# EDC and MDC widths of one quasiparticle

An angle-resolved photoemission map can be cut in two ways. A momentum distribution curve (MDC) fixes the energy and scans the momentum. An energy distribution curve (EDC) fixes the momentum and scans the energy. This page computes both line shapes at one point of a strongly renormalised band and derives the factor that converts one width into the other.

## Conventions

- The energy $\omega$ is measured from the chemical potential, so occupied states have $\omega<0$.
- The momentum $k$ runs along a straight cut normal to the Fermi line, and the bare band is $\varepsilon_k=v_0(k-k_F)$ with $v_0>0$.
- Velocities include a factor $\hbar$ and carry the unit eV Å.
- The self-energy is the retarded one, $\Sigma=\Sigma'+i\Sigma''$ with $\Sigma''<0$, and it does not depend on $k$.
- FWHM is the full width at half maximum.
- The intensity is taken as a constant times $f(\omega)A(k,\omega)$, where $f$ is the Fermi function and $A$ the spectral function. The EDC is divided by $f$. Background and instrumental broadening are left out.

## Problem

A model conducting channel in a thin ruthenate film has one band at the Fermi level. Its self-energy is

$$\Sigma(\omega)=-i\Gamma_0-\frac{\lambda\,\omega}{1-i\omega/W}.$$

All band and self-energy parameters are assumed, so the results belong to the model:

| Quantity | Symbol | Assumed value |
|---|---|---|
| bare velocity | $v_0$ | 2.5 eV Å |
| coupling | $\lambda$ | 4 |
| energy scale of the self-energy | $W$ | 200 meV |
| elastic scattering | $\Gamma_0$ | 5 meV |

An MDC is taken at a binding energy of 15 meV, that is at $\omega_0$ = −15.0 meV. An EDC is then taken at the momentum $k_0$ where this MDC peaks.

1. Find $k_0-k_F$ and the FWHM of the MDC.
2. Find the quasiparticle factor $Z$, the renormalised velocity $v^*$ and the FWHM of the EDC in the quasiparticle approximation.
3. Compare the approximate EDC width with the half-height width of the full model spectrum.
4. Find how much spectral weight the narrow peak carries.

## Solution

### Step 1: the self-energy at the crossing point

Multiplying numerator and denominator of the second term by $1+i\omega/W$ separates the real and imaginary parts:

$$\Sigma'(\omega)=-\frac{\lambda\omega}{1+\omega^2/W^2},\qquad |\Sigma''(\omega)|=\Gamma_0+\frac{\lambda\,\omega^2/W}{1+\omega^2/W^2}.$$

The single pole of $\Sigma$ lies at $\omega=-iW$, in the lower half-plane, as a retarded function requires. Since $\Sigma'(0)=0$, the interaction leaves the Fermi momentum at $k_F$.

At $\omega_0$ the real part is $\Sigma'$ = 59.7 meV. The imaginary part has two contributions:

$|\Sigma''|$ = 5 meV + 4.47 meV = 9.47 meV.

### Step 2: the MDC

The Green function is $G=1/(\omega-\varepsilon_k-\Sigma)$, and $A=-\mathrm{Im}\,G/\pi$ gives

$$A(k,\omega)=\frac{1}{\pi}\,\frac{|\Sigma''(\omega)|}{[\omega-v_0(k-k_F)-\Sigma'(\omega)]^2+\Sigma''(\omega)^2}.$$

At fixed $\omega=\omega_0$ both parts of $\Sigma$ are constants. The square bracket is linear in $k$ and vanishes at

$$k_0-k_F=\frac{\omega_0-\Sigma'(\omega_0)}{v_0}.$$

In terms of $k_0$ the curve reads

$$A(k,\omega_0)=\frac{1}{\pi}\,\frac{|\Sigma''(\omega_0)|}{v_0^2(k-k_0)^2+\Sigma''(\omega_0)^2}.$$

This is a Lorentzian in $k$ without further approximation. It falls to half its maximum where $v_0|k-k_0|=|\Sigma''(\omega_0)|$, so

$$\Delta k=\frac{2|\Sigma''(\omega_0)|}{v_0}.$$

Its area is $1/v_0$, whatever the scattering rate. With the numbers,

$k_0-k_F$ = (−15.0 − 59.7) meV / (2.5 eV Å) = −0.0299 Å⁻¹,

$\Delta k$ = 2 × 9.47 meV / (2.5 eV Å) = 0.00758 Å⁻¹.

### Step 3: the EDC

Now $k=k_0$ is fixed and $\omega$ varies, so $\Sigma'$ and $\Sigma''$ change along the curve. By the choice of $k_0$, the square bracket in $A$ vanishes at $\omega_0$. To first order in $\omega-\omega_0$ it is

$$\omega-v_0(k_0-k_F)-\Sigma'(\omega)\approx\frac{\omega-\omega_0}{Z},\qquad Z=\frac{1}{1-\partial\Sigma'/\partial\omega|_{\omega_0}}.$$

The quasiparticle approximation keeps this first-order term and replaces $\Sigma''(\omega)$ by $\Sigma''(\omega_0)$. Multiplying numerator and denominator by $Z^2$ then gives

$$A(k_0,\omega)\approx\frac{Z}{\pi}\,\frac{\gamma}{(\omega-\omega_0)^2+\gamma^2},\qquad \gamma=Z|\Sigma''(\omega_0)|.$$

This is a Lorentzian in $\omega$ with area $Z$ and FWHM

$$\Delta\omega=2Z|\Sigma''(\omega_0)|.$$

The slope needed for $Z$ follows from Step 1:

$$\frac{\partial\Sigma'}{\partial\omega}=-\lambda\,\frac{1-\omega^2/W^2}{(1+\omega^2/W^2)^2}.$$

At $\omega_0$ it equals −3.93, so $Z$ = 0.203. At the Fermi level the same formula gives $Z=1/(1+\lambda)$ = 0.200. The EDC width is

$\Delta\omega$ = 2 × 0.203 × 9.47 meV = 3.84 meV.

### Step 4: the velocity that links the widths

The quasiparticle dispersion $\omega_k$ solves $\omega_k-\Sigma'(\omega_k)=v_0(k-k_F)$. Differentiating with respect to $k$ gives

$$\left(1-\frac{\partial\Sigma'}{\partial\omega}\right)\frac{d\omega_k}{dk}=v_0,\qquad v^*=\frac{d\omega_k}{dk}=Zv_0.$$

Here $Z$ is taken at the energy $\omega_k$. Combining the two widths eliminates $\Sigma''$:

$$\Delta\omega=2Z|\Sigma''|=Zv_0\,\frac{2|\Sigma''|}{v_0}=v^*\Delta k.$$

With the numbers,

$v^*$ = 0.203 × 2.5 eV Å = 0.507 eV Å,

$v^*\Delta k$ = 0.507 eV Å × 0.00758 Å⁻¹ = 3.84 meV.

Division by $\hbar$ turns $v^*$ into a velocity of 7.70 × 10⁴ m/s.

The product with the bare velocity is a different quantity: $v_0\Delta k=2|\Sigma''|$ = 18.9 meV. It exceeds the EDC width by the factor $1/Z$ = 4.93. The MDC width thus yields $|\Sigma''|$ when $v_0$ is known, and it yields the approximate EDC width when $v^*$ is known.

### Step 5: comparison with the full EDC

The approximation held $\Sigma''$ fixed across the peak. Its slope in the model is

$$\frac{\partial|\Sigma''|}{\partial\omega}=\frac{2\lambda\,\omega/W}{(1+\omega^2/W^2)^2}.$$

Over one half-width $\gamma$, the linear change of $|\Sigma''|$ relative to its value at $\omega_0$ is

$$\frac{\gamma}{|\Sigma''|}\left|\frac{\partial|\Sigma''|}{\partial\omega}\right|=Z\left|\frac{\partial|\Sigma''|}{\partial\omega}\right|,$$

which equals 0.12 here.

The full $A(k_0,\omega)$, with both parts of $\Sigma$ varying, has its half-height points a distance 3.80 meV apart. The approximate width is larger than this by 1.1 percent.

The maximum also moves. At $\omega_0$ the squared bracket in $A$ has zero slope, so the slope of the EDC there comes from $A=1/(\pi|\Sigma''|)$ alone. Because $|\Sigma''|$ decreases towards the Fermi level, $A$ is still rising at $\omega_0$ in that direction. The maximum of the full EDC lies 0.11 meV closer to the Fermi level than $\omega_0$. The MDC has no such shift, because $\Sigma''$ is constant along it.

The energy width is plotted against the binding energy at which the MDC is taken, with $k_0$ following the MDC peak and with $v_0$ = 2.5 eV Å, $\lambda$ = 4, $W$ = 200 meV and $\Gamma_0$ = 5 meV held fixed. The approximate and full EDC widths stay close together, while the product $v_0\Delta k$ lies far above both over the whole range.

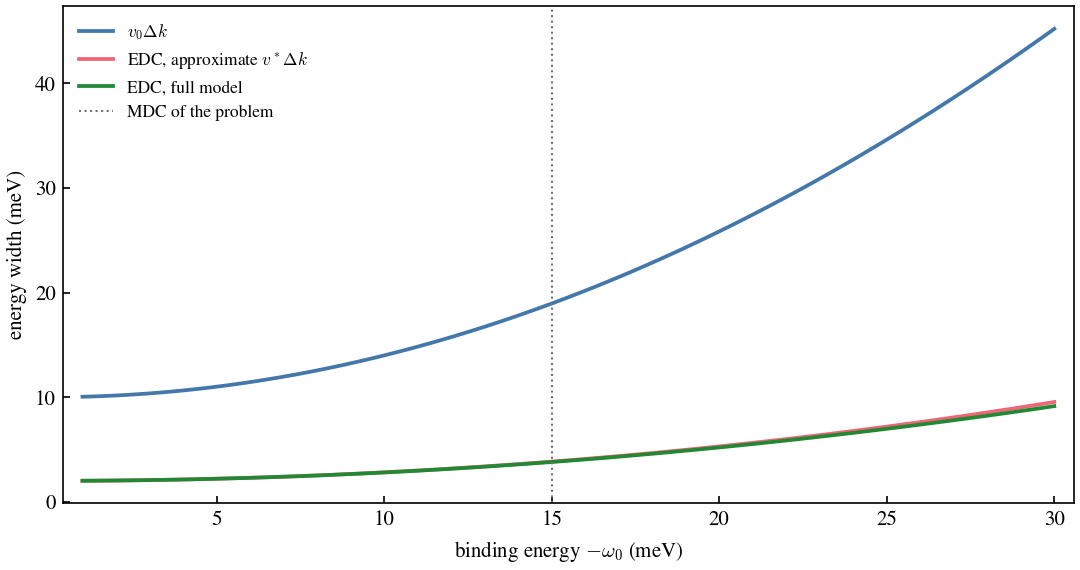

### Step 6: the weight of the narrow peak

For this self-energy the Green function at $k_0$ is a ratio of polynomials. With $E=v_0(k_0-k_F)-i\Gamma_0$, clearing the inner fraction gives

$$G(k_0,\omega)=\frac{\omega+iW}{\omega^2+[iW(1+\lambda)-E]\,\omega-iWE}=\frac{r_1}{\omega-z_1}+\frac{r_2}{\omega-z_2}.$$

Here $z_1$ and $z_2$ are the zeros of the denominator, and

$$r_1=\frac{z_1+iW}{z_1-z_2},\qquad r_2=1-r_1.$$

The quadratic formula gives two poles in the lower half-plane:

| Pole | Real part (meV) | Imaginary part (meV) | Weight $\mathrm{Re}\,r$ |
|---|---|---|---|
| $z_1$, narrow | −14.8 | −1.88 | 0.197 |
| $z_2$, broad | −59.9 | −1000 | 0.803 |

The last column is a weight for the following reason. For a pole in the lower half-plane, the integral of $1/(\omega-z)$ from $-\Lambda$ to $\Lambda$ tends to $-i\pi$ as $\Lambda\to\infty$. Each term therefore contributes $\mathrm{Re}\,r$ to $\int A\,d\omega$. Since $r_1+r_2=1$, the total weight is 1.

The narrow pole carries 0.197, while the quasiparticle approximation gives $Z$ = 0.203, which is 3.0 percent larger. The remaining weight belongs to the broad pole. In the quasiparticle approximation the EDC peak has FWHM $2Z|\Sigma''|$ and area $Z$, so at a given $|\Sigma''|$ a smaller $Z$ means a narrower peak with less area. The MDC area stays at $1/v_0$, because the integration over $k$ at fixed energy collects the whole Lorentzian.

## Results

| Quantity | Formula | Value |
|---|---|---|
| MDC peak position $k_0-k_F$ | $(\omega_0-\Sigma')/v_0$ | −0.0299 Å⁻¹ |
| MDC FWHM | $2\lvert\Sigma''\rvert/v_0$ | 0.00758 Å⁻¹ |
| quasiparticle factor | $1/(1-\partial\Sigma'/\partial\omega)$ | 0.203 |
| renormalised velocity | $Zv_0$ | 0.507 eV Å |
| EDC FWHM, approximate | $2Z\lvert\Sigma''\rvert=v^*\Delta k$ | 3.84 meV |
| EDC FWHM, full model | half-height points of $A(k_0,\omega)$ | 3.80 meV |

The MDC result rests on a linear bare band, a $k$-independent self-energy and a constant matrix element. The EDC result needs in addition that $\Sigma'$ is replaced by its tangent at $\omega_0$ and $\Sigma''$ by its value there.